**Claim:** "Phonon calculations with smeared occupations give the curvature of the free energy $F$. They therefore can't tell you the curvature of the internal energy $E$; for that you must displace the atoms and compute total energies."

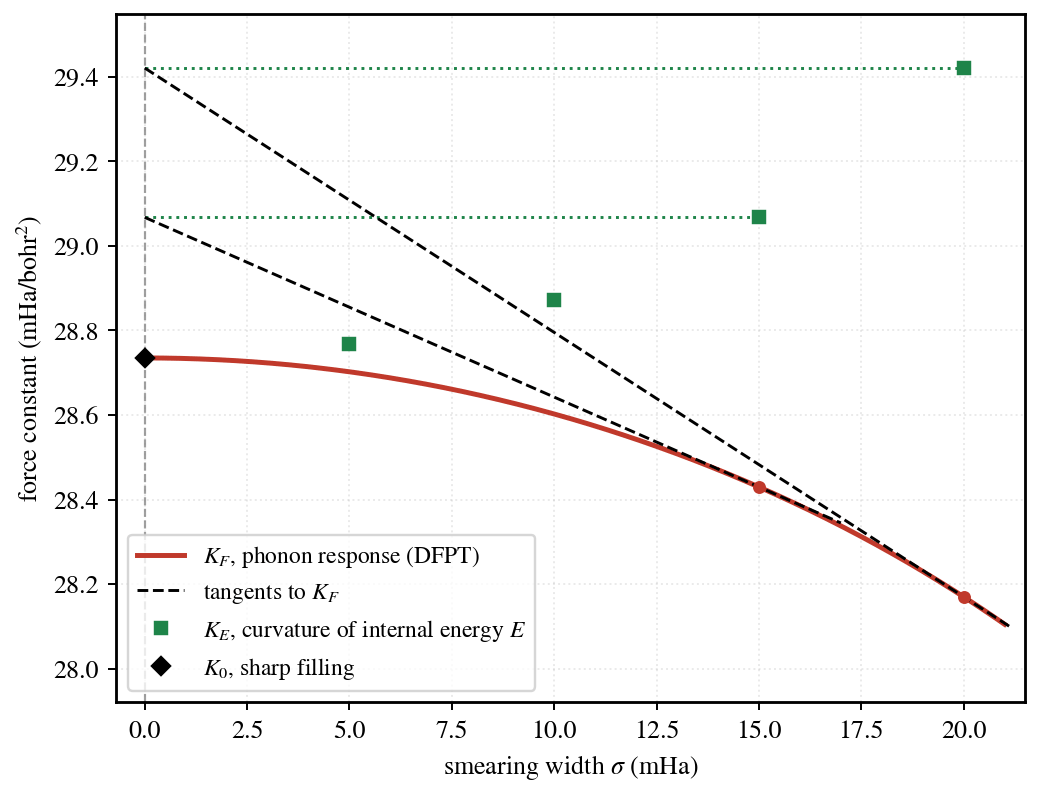

**What refutes it:** Follow each dashed tangent from its red dot back to $\sigma=0$, then go right along the dotted line. You arrive at a green square, though the tangent came from phonon responses alone and the square from total energies.

The link is the entropy $S$. With $F=E-\sigma S$ and $S=-\partial F/\partial\sigma$, two derivatives along the displacement give

$$K_E=K_F-\sigma\,\frac{\partial K_F}{\partial\sigma},$$

which is the tangent's intercept. It holds at fixed geometry and electron number, as in this mean-field model of a metallic chain.

The square at 10 mHa has no tangent drawn. Lay a ruler along the red curve there and you can predict its height.

The intercept also tests the curve's shape. For a pure parabola, it would lie as far above the black diamond as the dot lies below. At 20 mHa the distances are nearly 0.7 and nearly 0.6 mHa/bohr², so terms beyond $\sigma^2$ already count, and the mean of $K_E$ and $K_F$ overshoots $K_0$.